Notes to the escape law P = z K₁(z)

The annotated statement. An electron and a singly charged cation come to thermal energy at a distance r from each other. The distance has the probability density f(r) = exp(−r/b)/b for r > 0. The pair then diffuses in its mutual Coulomb attraction, and it is lost on contact at zero distance. The probability that it escapes is

P = z K₁(z), z = 2√(r_c/b), r_c = e²/(4πε₀ε_r kT).

Here K_ν is the modified Bessel function of the second kind, e the elementary charge, ε_r the static relative permittivity, k the Boltzmann constant and T the temperature. Each note sets a problem on this statement and solves it.

Premises for all notes: the pair is isolated, the medium is unbounded and isotropic, no external field acts, no other reaction removes a charge, and both charges move by diffusion with constant coefficients that obey the Einstein relation.

NOTE 1. "diffuses in its mutual Coulomb attraction"

Problem. Let p(r) be the probability that a pair starting at distance r reaches a large distance L before it reaches a small distance a. Find the differential equation for p, and show that the diffusion coefficients drop out.

Solution. The potential energy of the pair, with its zero at infinite distance, is

U(r) = −e²/(4πε₀ε_r r) = −kT r_c/r.

So r_c, the Onsager length, is the distance at which the attraction energy equals kT. The slope is U′(r) = kT r_c/r², which is positive: the force −U′ points inwards.

Let D be the sum of the two diffusion coefficients. The separation vector then diffuses with coefficient D. By the Einstein relation it drifts with velocity −(D/kT)∇U. In a short time dt its displacement Δ has the mean −(D/kT)∇U dt, and each Cartesian component has the variance 2D dt.

The chance of reaching L first is the same whether it is assessed now or averaged over the positions a moment later:

p(r) = ⟨p(r + Δ)⟩.

Expand the right side to first order in dt. The linear term gives −(D/kT)∇U·∇p dt, the quadratic term gives D∇²p dt, and their sum has to vanish:

∇²p − (1/kT)∇U·∇p = 0.

D was a common factor and is gone. It sets how long the pair takes, not how its fate is divided. For a function of r alone the equation reads

p″ + (2/r − r_c/r²) p′ = 0.

The term 2/r comes from the Laplacian in three dimensions and favours separation. The term −r_c/r² comes from the attraction and opposes it. They balance at r = r_c/2.

NOTE 2. "lost on contact at zero distance"

Problem. Solve the equation of Note 1 for a finite contact distance a. Let L grow without bound, then let a shrink to zero. Bound the error that the second limit brings into an average over r.

Solution. Multiply the equation by r² exp(r_c/r). The left side becomes a total derivative:

[r² exp(r_c/r) p′]′ = 0.

Hence p′ = C exp(−r_c/r)/r². Since exp(−r_c/r) has the derivative (r_c/r²) exp(−r_c/r), the general solution is a constant plus a multiple of exp(−r_c/r). The conditions p(a) = 0 and p(L) = 1 fix both constants:

p(r) = [exp(−r_c/r) − exp(−r_c/a)] / [exp(−r_c/L) − exp(−r_c/a)].

Escape means that L is reached first however large L is. With L → ∞ the first exponential in the denominator tends to 1. Write q = exp(−r_c/a). Then

p_a(r) = [exp(−r_c/r) − q]/(1 − q) for r > a.

Now let a → 0 at fixed r_c > 0. Then q → 0, and

p₀(r) = exp(−r_c/r).

A contact of zero size still captures pairs, and the attraction is the reason. To see this, switch the attraction off first: r_c → 0 at fixed a gives p_a = 1 − a/r, which tends to 1 as a → 0. A neutral diffusing pair does not find a point; an attracted pair does.

The formula for p₀ has the shape of a Boltzmann factor, exp(U(r)/kT). No equilibrium between bound and free pairs was assumed in its derivation. The exponential comes from the integrating factor of a first-passage problem.

For the error, subtract the two results for r > a:

p₀ − p_a = q(1 − p₀)/(1 − q).

For r > a we have p₀ > q, so the fraction (1 − p₀)/(1 − q) lies between 0 and 1, and the difference lies between 0 and q. For r ≤ a a pair counts as lost at once, so p_a = 0, while p₀ ≤ q. The difference again lies between 0 and q. Averaging over any density of starting distances keeps the bounds:

0 ≤ P₀ − P_a ≤ exp(−r_c/a).

So the point contact can be judged by one exponential, and the density f need not be known for it.

NOTE 3. "the probability density of the distance"

Problem. The words "exponential distribution of distances" admit two readings: a density per unit distance, or a density per unit volume. Write both as densities in r, and find their means.

Solution. In the annotated statement f(r) dr is the probability that the distance lies between r and r + dr, whatever the direction. It is normalised without a factor 4πr²:

∫₀^∞ exp(−r/b)/b dr = 1, mean distance = b.

The density per unit volume around the cation is then f/(4πr²) = exp(−r/b)/(4πb r²). It rises without bound at the origin, yet the probability within a small radius R is 1 − exp(−R/b), which tends to zero with R.

The second reading starts from a density per unit volume proportional to exp(−r/b). Its normalised form is exp(−r/b)/(8πb³), and the density in r becomes

g(r) = r² exp(−r/b)/(2b³), mean distance = 3b.

The same symbol b therefore stands for the mean distance in one reading and for a third of it in the other. Note 4 gives the escape probability for both.

NOTE 4. "P = z K₁(z)"

Problem. Average p₀(r) = exp(−r_c/r) over f and over g.

Solution. Put x = r/b and s = r_c/b, so that z = 2√s. Both averages are cases of one integral:

M_ν(s) = ∫₀^∞ x^(ν−1) exp(−s/x − x) dx.

The two terms in the exponent are equal at x = √s. Measure x from that point on a logarithmic scale, x = √s e^t, with t running from −∞ to ∞. Then

s/x + x = √s (e^(−t) + e^t) = z cosh t,
x^(ν−1) dx = s^(ν/2) e^(νt) dt.

The factor exp(−z cosh t) is even in t, so the odd part of e^(νt) integrates to zero and cosh νt remains:

M_ν(s) = 2 s^(ν/2) ∫₀^∞ cosh(νt) exp(−z cosh t) dt = 2 s^(ν/2) K_ν(z).

The last step is the standard integral representation of K_ν for z > 0.

For the density f, dr/b = dx, so P = M₁(s) = 2√s K₁(z), and with 2√s = z

P = z K₁(z).

For the density g the average is M₃(s)/2 = s^(3/2) K₃(z), that is

P_g = (z³/8) K₃(z).

The index of the Bessel function records the power of r in front of the exponential: power 0 gives index 1, power 2 gives index 3.

NOTE 5. "averaged": why neither the mean distance nor a first-order expansion will do

Problem. Find P for r_c much smaller than b and for r_c much larger than b. Compare the results with two shortcuts: expanding exp(−r_c/r) to first order, and inserting the mean distance b into p₀.

Solution for small s. The first shortcut replaces exp(−r_c/r) by 1 − r_c/r and needs the average of 1/r. For a lower cut-off c < b,

∫_c^∞ exp(−r/b)/(b r) dr > (e⁻¹/b) ln(b/c),

because exp(−r/b) exceeds e⁻¹ between c and b. The right side grows without bound as c → 0, so the average does not exist and the shortcut fails for every b.

The correct expansion comes from the derivative. For s > 0, differentiation under the integral of P = M₁(s) gives

dP/ds = −M₀(s) = −2K₀(2√s).

For small argument K₀(z) = −ln(z/2) − γ plus terms that vanish with z, where γ is Euler's constant. Hence dP/ds = ln s + 2γ to this order. Integration from s = 0, where P = 1, gives

P ≈ 1 + s ln s − (1 − 2γ)s.

The leading loss is s ln(1/s), not a multiple of s. The logarithm is the trace of the divergent average: pairs at distances of order r_c and below do not follow the linear form, and they cut the divergence off there.

Solution for large s. In the integral of Note 4 the factor exp(−z cosh t) is concentrated near t = 0. Write cosh t = 1 + t²/2 + t⁴/24 + … in the exponent and keep the Gaussian exp(−zt²/2) as weight, under which ⟨t²⟩ = 1/z and ⟨t⁴⟩ = 3/z². The remaining factor for ν = 1 is 1 + t²/2 − zt⁴/24 + …, with the average 1 + 1/(2z) − 1/(8z). So

P ≈ √(πz/2) e^(−z) [1 + 3/(8z)].

The second shortcut gives exp(−r_c/b) = exp(−z²/4). For large z this lies far below P, since z²/4 − z grows without bound. The escaping pairs do not start at the typical distance. Their starting distances have the density exp(−r_c/r − r/b)/(bP), which peaks where r_c/r² = 1/b, at

r* = √(r_c b).

This is a compromise between pairs that are frequent but bound and pairs that are loose but rare. The mean starting distance of the escaping pairs is b M₂/M₁ = b (z/2) K₂(z)/K₁(z).

The curves of the full average P = z K₁(z) and of the second shortcut exp(−r_c/b) cross near r_c/b = 1.9. Both are plotted against r_c/b, the only parameter on which they depend. Below the crossing the shortcut overestimates the escape probability; above it the shortcut falls ever further below P.

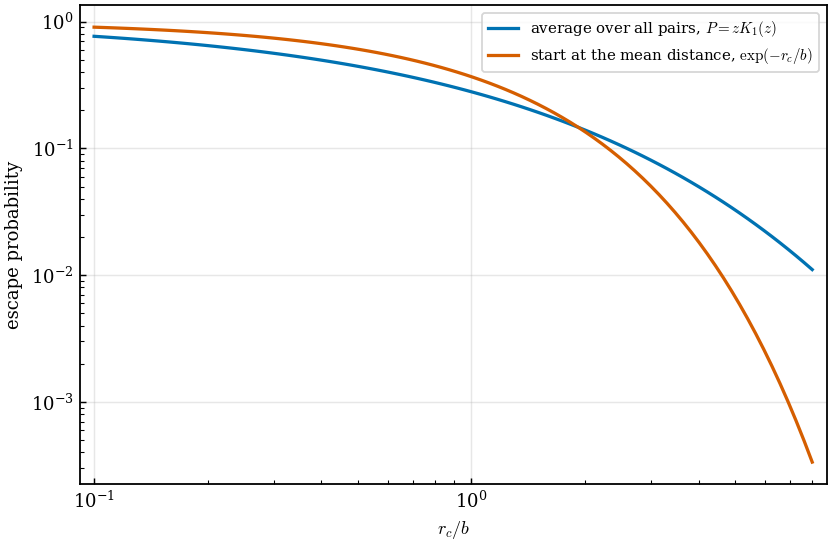

NOTE 6. "r_c contains T": what a change of temperature does

Problem. With b and ε_r independent of T, find the logarithmic slope S = d ln P/d ln T and the apparent activation energy E = −d ln P/d(1/kT). Show that E is the mean attraction energy, at the start, of those pairs that escape.

Solution. P depends on s = r_c/b alone, and s is proportional to 1/(ε_r T b). Therefore

S = −d ln P/d ln s = s M₀/M₁ = z K₀(z)/(2K₁(z)).

The same S is the logarithmic slope with respect to b and to ε_r, each taken with the other quantities fixed. A relative change in T acts on P like the same relative change in b.

Since d(1/kT) = −(1/kT) d ln T, the activation energy is

E = kT S.

For the second claim, average the attraction energy kT r_c/r = kT s/x over the escaping pairs, whose density in x is exp(−s/x − x)/M₁:

⟨kT s/x⟩ = kT s M₀/M₁ = kT S = E.

The average over all pairs would diverge, as Note 5 showed. The average over the escaping pairs is finite, because the factor exp(−s/x) removes the close pairs.

E is not constant. The expansion of Note 5 with ν = 0 in place of 1 gives K₀ the bracket 1 − 1/(8z), so K₀/K₁ = 1 − 1/(2z) + … and S = z/2 − 1/4 + … for large z. To leading order

E ≈ kT √(r_c/b) = √(kT E_b), E_b = e²/(4πε₀ε_r b).

The activation energy is the geometric mean of the thermal energy and the attraction energy at distance b. It falls on cooling as √T, so a plot of ln P against 1/T is curved.

NOTE 7. The law applied to a phenolic resist at 200 K

Problem. A phenolic resist film is exposed on a cooled stage, and the film has the stage temperature of 200 K. Model it as a medium with an assumed relative permittivity ε_r = 3, an assumed mean thermalisation distance b = 5 nm and an assumed contact distance a = 0.5 nm. Find the escape probability, test the point contact, and compare with the same model at 300 K.

Solution. The results are those of the model, since ε_r, b and a are assumed.

Step 1, the lengths. The Onsager length is r_c = 27.9 nm, so r_c/b = 5.57 and

z = 2√(r_c/b) = 4.72.

Step 2, the escape probability.

P = z K₁(z) = 0.0261.

One pair in 38 escapes; the others recombine. The large-z form of Note 5 gives 0.0262, which agrees with P to within 1 per cent.

Step 3, the contact. The bound of Note 2 is exp(−r_c/a) = 6.5 × 10⁻²⁵. It is less than a millionth of P, so the contact may be placed at zero distance in this model.

Step 4, the shortcut. A pair starting at the mean distance b escapes with probability exp(−r_c/b) = 0.00381. This is less than a fifth of P. The escaping pairs come from further out: their density peaks at r* = 11.8 nm, and their mean starting distance is 15.7 nm, against b = 5 nm for all pairs.

Step 5, the reading of b. If b = 5 nm were the decay length of a density per unit volume, Note 4 would give P_g = 0.155, which is larger than P. If that density were instead given the same mean distance, its decay length would be b/3 and P_g would be 0.0139, which is smaller than P. A value of b therefore has to be quoted with its density.

Step 6, the effect of cooling. With ε_r and b held fixed:

T = 200 K: r_c = 27.9 nm, z = 4.72, P = 0.0261
T = 300 K: r_c = 18.6 nm, z = 3.85, P = 0.0569

The ratio of the first P to the second is 0.459: the cooled film keeps less than half of the free charges per pair that the warmer one keeps. By Note 6 the product Tb governs this change, so the lower value of P would also arise at 300 K if b were 3.33 nm.

Step 7, the slope. At 200 K the logarithmic slope is S = 2.14, and the apparent activation energy is E = 36.9 meV. The attraction energy at distance b is E_b = 96.0 meV, which is larger, because the pairs that escape start on average with a weaker attraction than a pair at b. The same S carries an uncertainty of b into the result: a small relative error in b is multiplied by 2.14 in P.

For the model resist at 200 K the escape law thus gives P = 2.61 per cent.